\section{Unguided diffusion Monte Carlo for the oscillator at finite time step}

\subsection{The kernel and the result}

A particle of mass $\mu$ moves on the whole real line in a harmonic well of angular frequency $\omega>0$. We set $\hbar=1$ and describe its displacement $q$ by the mass-weighted coordinate $x=\sqrt{\mu}\,q$, which removes the mass from the Hamiltonian:
\begin{equation}
\hat H=\hat T+\hat V,\qquad \hat T=-\frac12\frac{d^2}{dx^2},\qquad V(x)=\frac12\omega^2x^2 .
\end{equation}
The eigenvalues of $\hat H$ are $(n+\frac12)\omega$ with $n=0,1,2,\dots$ Operators act on square-integrable functions of $x$, with inner product $\langle f,g\rangle$ and norm $\|f\|$.

Diffusion Monte Carlo replaces the imaginary-time propagator $e^{-\tau\hat H}$ for a step $\tau>0$ by a product of factors that can be sampled. The symmetric primitive product is
\begin{equation}
\hat K=e^{-\tau\hat V/2}\,e^{-\tau\hat T}\,e^{-\tau\hat V/2}.
\label{eq:split}
\end{equation}
It is self-adjoint, and it is bounded because $\hat T$ and $\hat V$ are nonnegative, so that no factor has a norm above one. The middle factor multiplies a plane wave of momentum $p$ by $e^{-\tau p^2/2}$. Its kernel is therefore a normalized Gaussian of variance $\tau$, and the kernel of $\hat K$ is
\begin{equation}
K(x,x')=\frac{1}{\sqrt{2\pi\tau}}\exp\left[-\frac{(x-x')^2}{2\tau}-\frac{\tau\omega^2}{4}\left(x^2+x'^2\right)\right].
\label{eq:kernel}
\end{equation}

In the unguided walk there is no trial function and no drift. A walker at $x'$ moves to $x=x'+\sqrt{\tau}\,\xi$, where $\xi$ is a standard normal deviate, and its weight is multiplied by $\exp\{-\tau[V(x)+V(x')]/2+\tau E_T\}$. We take the walkers to be independent and the reference energy $E_T$ to be fixed. If $f_k(x)\,dx$ is the expected weight in $dx$ after $k$ steps, then
\begin{equation}
f_{k+1}=e^{\tau E_T}\hat Kf_k .
\label{eq:walk}
\end{equation}
The evolution is thus governed by the eigenvalue problem
\begin{equation}
\hat K\phi_n=\lambda_n\phi_n,\qquad \lambda_n=e^{-\tau E_n(\tau)},
\label{eq:eigen}
\end{equation}
which defines the finite-step energies $E_n(\tau)$. The eigenvalues are numbered in decreasing order, and the $\phi_n$ are real and normalized.

We shall prove in two ways that, for every $\tau>0$, the dominant eigenfunction is
\begin{equation}
\phi_0(x)=\left(\frac{a}{\pi}\right)^{1/4}e^{-ax^2/2},\qquad a=\omega\sqrt{1+\frac{\omega^2\tau^2}{4}},
\label{eq:ground}
\end{equation}
and that the energies are
\begin{equation}
E_n(\tau)=\left(n+\frac12\right)\frac{2}{\tau}\,\mathrm{arcsinh}\,\frac{\omega\tau}{2}.
\label{eq:levels}
\end{equation}

Both derivations use one change of parameter. Define $\theta>0$ by $\sinh(\theta/2)=\omega\tau/2$. The double-angle formulas give
\begin{equation}
C\equiv\cosh\theta=1+\frac{\omega^2\tau^2}{2},\qquad
\sinh\theta=\omega\tau\sqrt{1+\frac{\omega^2\tau^2}{4}}=a\tau .
\label{eq:theta}
\end{equation}
Collecting the squares in Eq.~\eqref{eq:kernel}, we find
\begin{equation}
K(x,x')=\frac{1}{\sqrt{2\pi\tau}}\exp\left[-\frac{C\,(x^2+x'^2)-2xx'}{2\tau}\right],
\label{eq:kernelC}
\end{equation}
and Eq.~\eqref{eq:levels} is equivalent to $\lambda_n=e^{-(n+1/2)\theta}$.

\subsection{First derivation: one step applied to a Gaussian}

The first route solves the integral equation \eqref{eq:eigen} directly. Let $\hat K$ act on $\exp(-bx^2/2+sx)$, with $b>0$ and $s$ real. By Eq.~\eqref{eq:kernelC}, the exponent under the integral over $x'$ is
\begin{equation}
-\frac{Cx^2}{2\tau}-\frac{C+b\tau}{2\tau}\,x'^2+\frac{x+s\tau}{\tau}\,x' .
\end{equation}
The Gaussian integral $\int e^{-\beta y^2/2+\eta y}\,dy=\sqrt{2\pi/\beta}\;e^{\eta^2/(2\beta)}$, with $\beta=(C+b\tau)/\tau$ and $\eta=(x+s\tau)/\tau$, then yields
\begin{equation}
\hat K\,e^{-bx^2/2+sx}=\frac{1}{\sqrt{C+b\tau}}\exp\left[-\frac{Cx^2}{2\tau}+\frac{(x+s\tau)^2}{2\tau\,(C+b\tau)}\right].
\label{eq:gauss}
\end{equation}
One step therefore maps a Gaussian to another Gaussian.

\paragraph{The invariant width.}
For $s=0$ the image is proportional to $e^{-b'x^2/2}$, where
\begin{equation}
b'\tau=C-\frac{1}{C+b\tau}.
\label{eq:map}
\end{equation}
The Gaussian is an eigenfunction if $b'=b$, that is, if $(C-b\tau)(C+b\tau)=1$. This gives $b^2\tau^2=C^2-1=\sinh^2\theta$, whose positive root is $b=a$ by Eq.~\eqref{eq:theta}. At this root
\begin{equation}
C+a\tau=\cosh\theta+\sinh\theta=e^{\theta},
\end{equation}
so the prefactor in Eq.~\eqref{eq:gauss}, which is the eigenvalue, equals $e^{-\theta/2}$.

The approach to this width also follows from Eq.~\eqref{eq:map}. Using $C^2-1=a^2\tau^2$, we can write
\begin{equation}
b'\mp a=\frac{(C\mp a\tau)(b\mp a)}{C+b\tau},
\qquad\text{so that}\qquad
\frac{b'-a}{b'+a}=e^{-2\theta}\,\frac{b-a}{b+a}.
\label{eq:contract}
\end{equation}
Under repeated steps the width parameter of every centred Gaussian converges to $a$. To show that $e^{-\theta/2}$ is the largest eigenvalue among all square-integrable functions, we construct the rest of the spectrum.

\paragraph{The excited states.}
With $b=a$ and general $s$, Eq.~\eqref{eq:gauss} becomes
\begin{equation}
\hat K\,e^{-ax^2/2+sx}=e^{-\theta/2}\exp\left[-\frac{ax^2}{2}+e^{-\theta}sx+\frac{\tau}{2}e^{-\theta}s^2\right].
\label{eq:shifted}
\end{equation}
The function on which $\hat K$ acts here is, up to a factor, the generating function of the Hermite polynomials $H_n$:
\begin{equation}
G(x,t)=e^{-ax^2/2+2\sqrt a\,tx-t^2}=\sum_{n=0}^\infty\frac{t^n}{n!}\,u_n(x),\qquad
u_n(x)=H_n(\sqrt a\,x)\,e^{-ax^2/2}.
\label{eq:gen}
\end{equation}
Put $s=2\sqrt a\,t$ in Eq.~\eqref{eq:shifted} and multiply both sides by $e^{-t^2}$. The coefficient of $t^2$ in the exponent on the right is then
\begin{equation}
2a\tau e^{-\theta}-1=2e^{-\theta}\sinh\theta-1=-e^{-2\theta},
\end{equation}
and the term linear in $t$ is $2\sqrt a\,(e^{-\theta}t)\,x$. Both are the terms of $G$ with $t$ replaced by $e^{-\theta}t$. Hence
\begin{equation}
\hat K\,G(x,t)=e^{-\theta/2}\,G(x,e^{-\theta}t).
\label{eq:scale}
\end{equation}

Since $\|u_n\|^2=2^n n!\sqrt{\pi/a}$, the $n$th term of the series \eqref{eq:gen} has the norm $(\pi/a)^{1/4}|t|^n\sqrt{2^n/n!}$. These norms have a finite sum for every $t$, so the series converges in norm and the bounded operator $\hat K$ may be applied term by term. Comparing powers of $t$ in Eq.~\eqref{eq:scale} gives
\begin{equation}
\hat K u_n=e^{-(n+1/2)\theta}\,u_n .
\label{eq:hermite}
\end{equation}

The Hermite functions $u_n$ form a complete orthogonal set. An eigenfunction of the self-adjoint operator $\hat K$ with any other eigenvalue would be orthogonal to all of them and would therefore vanish. Equation~\eqref{eq:hermite} thus lists the whole set of eigenvalues, and each is simple. The largest belongs to $u_0$, whose normalized form is Eq.~\eqref{eq:ground}. Finally, $E_n(\tau)=(n+\frac12)\theta/\tau$ with $\sinh(\theta/2)=\omega\tau/2$ is Eq.~\eqref{eq:levels}.

\subsection{Second derivation: normal modes of closed paths}

The second route makes no guess about the form of an eigenfunction. It evaluates the traces $Z_P=\mathrm{Tr}\,\hat K^P$ for $P=1,2,\dots$ as integrals over closed paths and recovers the spectrum from them.

\paragraph{Existence of the traces.}
Write $\hat K=\hat B\hat B^\dagger$ with $\hat B=e^{-\tau\hat V/2}e^{-\tau\hat T/2}$. The kernel of $\hat B$ is square-integrable:
\begin{equation}
\iint B(x,x')^2\,dx\,dx'=\frac{1}{\pi\tau}\iint e^{-\tau\omega^2x^2/2}\,e^{-2(x-x')^2/\tau}\,dx\,dx'=\frac{1}{\omega\tau}.
\label{eq:hs}
\end{equation}
So $\hat B$ is a Hilbert--Schmidt operator, and $\hat K$ is of trace class. Each factor of $\hat B^\dagger$ multiplies by a positive function, one in position space and one in momentum space, and therefore $\langle f,\hat Kf\rangle=\|\hat B^\dagger f\|^2>0$ for $f\neq0$. By the spectral theorem for compact self-adjoint operators, $\hat K$ has a complete orthonormal set of eigenfunctions, with positive eigenvalues of finite sum. The kernel is continuous, so Mercer's theorem gives, for the kernel $K_P$ of $\hat K^P$,
\begin{equation}
K_P(x,x)=\sum_n\lambda_n^P\,\phi_n(x)^2,\qquad Z_P=\int K_P(x,x)\,dx=\sum_n\lambda_n^P .
\label{eq:mercer}
\end{equation}

\paragraph{The path integral.}
The trace is also the integral of a product of $P$ kernels over a closed path $x_0,x_1,\dots,x_P=x_0$. Each coordinate occurs at the end of one link and at the start of the next, so Eq.~\eqref{eq:kernelC} gives
\begin{equation}
Z_P=\int\frac{d^Px}{(2\pi\tau)^{P/2}}\exp\left[-\frac{1}{2\tau}\sum_{l=0}^{P-1}\left(2x_l^2\cosh\theta-2x_lx_{l+1}\right)\right].
\label{eq:ring}
\end{equation}
The sum is the quadratic form of the symmetric matrix $M=(2\cosh\theta)\,\mathbf 1-S-S^{\mathsf T}$, where $S$ is the cyclic shift of the $P$ coordinates. With $\zeta=e^{2\pi i/P}$, the vectors with components $\zeta^{jl}$, for $j=0,\dots,P-1$, diagonalize $S$ and $S^{\mathsf T}$ with eigenvalues $\zeta^{\pm j}$. The eigenvalues of $M$ are therefore
\begin{equation}
m_j=2\cosh\theta-2\cos\frac{2\pi j}{P}=e^{\theta}\left(1-e^{-\theta}\zeta^{j}\right)\left(1-e^{-\theta}\zeta^{-j}\right).
\label{eq:modes}
\end{equation}
All are positive because $\theta>0$. In real orthonormal normal coordinates, each mode contributes a factor $\sqrt{2\pi\tau/m_j}$ to the integral, and $Z_P=(\det M)^{-1/2}$.

The numbers $\zeta^j$ are the $P$th roots of unity, and so are the numbers $\zeta^{-j}$. Consequently $\prod_j(1-y\zeta^{\pm j})=1-y^P$ for any $y$. Taking $y=e^{-\theta}$ in Eq.~\eqref{eq:modes}, we obtain
\begin{equation}
\det M=e^{P\theta}\left(1-e^{-P\theta}\right)^2=4\sinh^2\frac{P\theta}{2},
\label{eq:det}
\end{equation}
and hence
\begin{equation}
Z_P=\frac{e^{-P\theta/2}}{1-e^{-P\theta}}=\sum_{n=0}^\infty e^{-P(n+1/2)\theta}.
\label{eq:Z}
\end{equation}

\paragraph{From the traces to the eigenvalues.}
Equations~\eqref{eq:mercer} and \eqref{eq:Z} express $Z_P$ as two sums of $P$th powers, and we must show that the terms agree one by one. In $Z_P/\lambda_0^P=\sum_n(\lambda_n/\lambda_0)^P$ each term is bounded by its value at $P=1$, and those values have a finite sum. By dominated convergence the ratio tends, as $P\to\infty$, to the multiplicity $g_0$ of the largest eigenvalue. It follows that
\begin{equation}
\lambda_0=\lim_{P\to\infty}Z_P^{1/P}=e^{-\theta/2},\qquad
g_0=\lim_{P\to\infty}\frac{1}{1-e^{-P\theta}}=1 .
\end{equation}
Suppose now that the first $n$ eigenvalues have been identified with the first $n$ terms of Eq.~\eqref{eq:Z}. Subtracting them leaves
\begin{equation}
\sum_{l\ge n}\lambda_l^P=\frac{e^{-P(n+1/2)\theta}}{1-e^{-P\theta}} .
\end{equation}
The same two limits show that the largest remaining eigenvalue is $\lambda_n=e^{-(n+1/2)\theta}$ and that it is simple. Induction on $n$ establishes Eq.~\eqref{eq:levels}.

\paragraph{From the paths to the dominant eigenfunction.}
Divided by $Z_P$, the integrand of Eq.~\eqref{eq:ring} is a normal probability density with zero mean and covariance matrix $\tau M^{-1}$. Integrating out all coordinates except $x_0$ leaves the density $\rho_P(x)=K_P(x,x)/Z_P$. As a marginal of a normal density it is itself normal, with variance $\sigma_P^2=\tau(M^{-1})_{00}$. Cyclic symmetry makes all diagonal elements of $M^{-1}$ equal, and $\partial m_j/\partial\theta=2\sinh\theta$, so that
\begin{equation}
\sigma_P^2=\frac{\tau}{P}\sum_{j=0}^{P-1}\frac{1}{m_j}
=\frac{\tau}{2P\sinh\theta}\,\frac{\partial\ln\det M}{\partial\theta}
=\frac{1}{2a}\coth\frac{P\theta}{2}.
\label{eq:variance}
\end{equation}
The last step uses Eqs.~\eqref{eq:det} and \eqref{eq:theta}.

By Eq.~\eqref{eq:mercer}, $\rho_P$ is also a mixture of the normalized densities $\phi_n^2$, in which $\phi_0^2$ has the weight $\lambda_0^P/Z_P=1-e^{-P\theta}$. Therefore
\begin{equation}
\int\left|\rho_P(x)-\phi_0(x)^2\right|dx\le 2\exp(-P\theta).
\end{equation}
As $P\to\infty$ this bound vanishes and $\sigma_P^2$ tends to $1/(2a)$, which gives
\begin{equation}
\phi_0(x)^2=\sqrt{\frac a\pi}\;e^{-ax^2}.
\end{equation}
The function $\phi_0=\hat K\phi_0/\lambda_0$ is continuous, since the application of $\hat K$ includes convolution with a Gaussian. Its square has no zero, so it keeps one sign. Choosing that sign positive gives Eq.~\eqref{eq:ground}.

\subsection{What each route assumes}

Both routes assume one coordinate on the whole real line, a quadratic potential with $\omega>0$, the symmetric product \eqref{eq:split}, and the same $\tau>0$ at every step. Neither expands in $\omega\tau$, so Eqs.~\eqref{eq:ground} and \eqref{eq:levels} hold for all $\omega\tau>0$. The two routes share the kernel \eqref{eq:kernelC} and the definitions \eqref{eq:theta}, and neither uses a result of the other.

The first route uses the quadratic potential to keep the family of Gaussians closed under one step. The Gaussian form is a trial form, which Eq.~\eqref{eq:gauss} verifies. Boundedness of $\hat K$ justifies the term-by-term comparison, and completeness of the Hermite functions excludes further eigenvalues. This route needs no prior knowledge that the spectrum is discrete or that a trace exists, and it delivers every eigenfunction. The $u_n$ are the eigenfunctions of an oscillator of frequency $a$, with eigenvalues $(n+\frac12)a$, so Eq.~\eqref{eq:hermite} also determines the operator whose propagator the walk samples:
\begin{equation}
\hat K=e^{-\tau\hat H_\tau},\qquad
\hat H_\tau=\frac{\theta}{\sinh\theta}\left(-\frac12\frac{d^2}{dx^2}+\frac12a^2x^2\right).
\end{equation}

The second route uses the quadratic potential to make the distribution of paths normal, and the constant step to make $M$ cyclic. The condition $\omega>0$ keeps the lowest mode, $m_0=\omega^2\tau^2$, positive and the integral \eqref{eq:hs} finite. In place of the completeness of a known set of functions, this route relies on the spectral theorem and Mercer's theorem, whose conditions were checked above. Positivity of the eigenvalues and knowledge of $Z_P$ for arbitrarily large $P$ then fix the eigenvalues with their multiplicities. The distribution of one point of the path supplies $\phi_0^2$.

The symmetry of the kernel is the premise that allows this distribution to be read as the square of an eigenfunction. To see its role, place the whole potential factor at the end of the step, $\hat K'=e^{-\tau\hat V}e^{-\tau\hat T}$. Each point of a closed path still receives one factor $e^{-\tau V}$, so $Z_P$ and $\rho_P$ are unchanged. However,
\begin{equation}
\hat K'\,e^{-\tau\hat V/2}\phi_n=e^{-\tau\hat V/2}\hat K\phi_n=\lambda_n\,e^{-\tau\hat V/2}\phi_n .
\label{eq:onesided}
\end{equation}
The energies \eqref{eq:levels} carry over to $\hat K'$, whereas the width parameter of its dominant eigenfunction is $a+\omega^2\tau/2$. That parameter differs from $\omega$ at first order in $\tau$, while $a$ differs from $\omega$ at second order.

\subsection{Time-step error of the walk}

Let the initial density $f_0$ be nonnegative, square-integrable and not zero, so that $\langle\phi_0,f_0\rangle>0$. Equation~\eqref{eq:walk} has the solution
\begin{equation}
f_k=e^{-k\tau[E_0(\tau)-E_T]}\sum_{n=0}^\infty e^{-kn\theta}\,\langle\phi_n,f_0\rangle\,\phi_n ,
\end{equation}
in which the sum converges in norm to a multiple of $\phi_0$ as $k\to\infty$. The Cauchy--Schwarz inequality gives $|\hat Kg(x)|\le(4\pi\tau)^{-1/4}e^{-\tau V(x)/2}\|g\|$ for any square-integrable $g$. This Gaussian bound carries the convergence over to the integrals of $f_k$ and $Vf_k$. The limiting shape of the walker density is thus $\phi_0$, whose variance as a distribution is $1/a$.

With the expected total weight $W_k=\int f_k\,dx$, define the growth energy as $E_T-\tau^{-1}\ln(W_{k+1}/W_k)$. Its limit for $k\to\infty$ is
\begin{equation}
E_0(\tau)=\frac1\tau\,\mathrm{arcsinh}\,\frac{\omega\tau}{2}
=\frac\omega2-\frac{\omega^3\tau^2}{48}+\frac{3\omega}{5}\left(\frac{\omega\tau}{4}\right)^4-\dots
\label{eq:growth}
\end{equation}
A second energy is the mixed estimate with a constant trial function, $\int\hat H\phi_0\,dx/\int\phi_0\,dx$. The kinetic term is a total derivative and integrates to zero, which leaves the mean potential energy of the walkers:
\begin{equation}
E_V(\tau)=\frac{\omega^2}{2a}=\frac{\omega}{2\sqrt{1+\omega^2\tau^2/4}}
=\frac\omega2-\frac{\omega^3\tau^2}{16}+3\omega\left(\frac{\omega\tau}{4}\right)^4-\dots
\label{eq:mixed}
\end{equation}
Both series converge for $\omega\tau/2<1$, the limit being set by the branch points at $\omega\tau/2=\pm i$. The leading error of $E_V$ is three times that of $E_0(\tau)$.

Differentiating the closed forms shows that $d[\tau E_0(\tau)]/d\tau=E_V(\tau)$. Hence $E_0(\tau)$ is the average of the decreasing function $E_V$ over steps from $0$ to $\tau$. Together with $(1+y)^{-1/2}>1-y/2$ for $y>0$, this gives, for every $\tau>0$,
\begin{equation}
E_V(\tau)<E_0(\tau)<\frac\omega2,\qquad
\frac\omega2-E_0(\tau)<\frac{\omega^3\tau^2}{48}.
\label{eq:bounds}
\end{equation}

\subsection{A harmonic model of the nitrogen stretch}

Take a harmonic model of the nitrogen stretch with an assumed wavenumber $\tilde\nu$ of 2359~cm$^{-1}$; the numbers that follow belong to this model. Let the step be 10 atomic units of time, the unit being $\hbar/E_h$ with $E_h$ the hartree. Energies are quoted as wavenumbers, that is, divided by $hc$.

The quantum $\hbar\omega=hc\tilde\nu$ is 0.01075~$E_h$, so $\omega\tau$ is 0.1075. The ratio $a/\omega$ is 1.001443, and the variance of the walker distribution lies below its zero-step limit by 0.144 percent. By the solution for $f_k$, the component $n=1$ decays relative to the dominant one by a factor $e$ in $1/\theta$ steps, which is 9.31 steps here.

The zero-point energy of the model is 1179.500~cm$^{-1}$. The growth energy \eqref{eq:growth} is 1178.933~cm$^{-1}$, and the mean potential energy \eqref{eq:mixed} is 1177.800~cm$^{-1}$. The finite-step levels remain equally spaced, with a spacing of 2357.866~cm$^{-1}$. The table gives the errors at this step, at half of it and at twice it, with the last three columns in cm$^{-1}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tau$ (a.u.) & $\omega\tau$ & $\omega/2-E_0(\tau)$ & $\omega^3\tau^2/48$ & $\omega/2-E_V(\tau)$\\
\hline
5 & 0.0537 & 0.1419 & 0.1419 & 0.4256\\
10 & 0.1075 & 0.5670 & 0.5678 & 1.6996\\
20 & 0.2150 & 2.2594 & 2.2711 & 6.7548\\
\hline
\end{tabular}
\end{center}

Halving the step from 10 to 5 atomic units divides the error of the growth energy by 3.996, against the factor 4 of the leading term. At the step of 10 atomic units, the error of the mean potential energy is 2.997 times that of the growth energy, and both energies lie below the zero-point energy, as Eq.~\eqref{eq:bounds} requires.

How far do the leading error terms remain reliable as the step grows? The figure shows $E_0(\tau)/\omega$ and $E_V(\tau)/\omega$, which depend only on $\omega\tau$, together with their series cut off after the $\tau^2$ term. At the nitrogen step, $\omega\tau=0.1075$, the truncated series are indistinguishable from the closed forms, but they visibly overstate both errors well before the radius of convergence $\omega\tau=2$ is reached, while the order $E_V<E_0<\omega/2$ holds throughout.

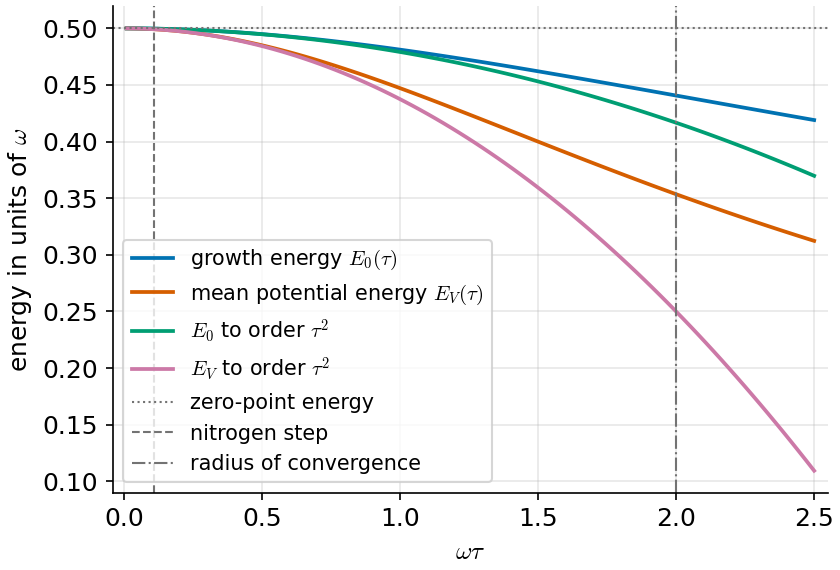

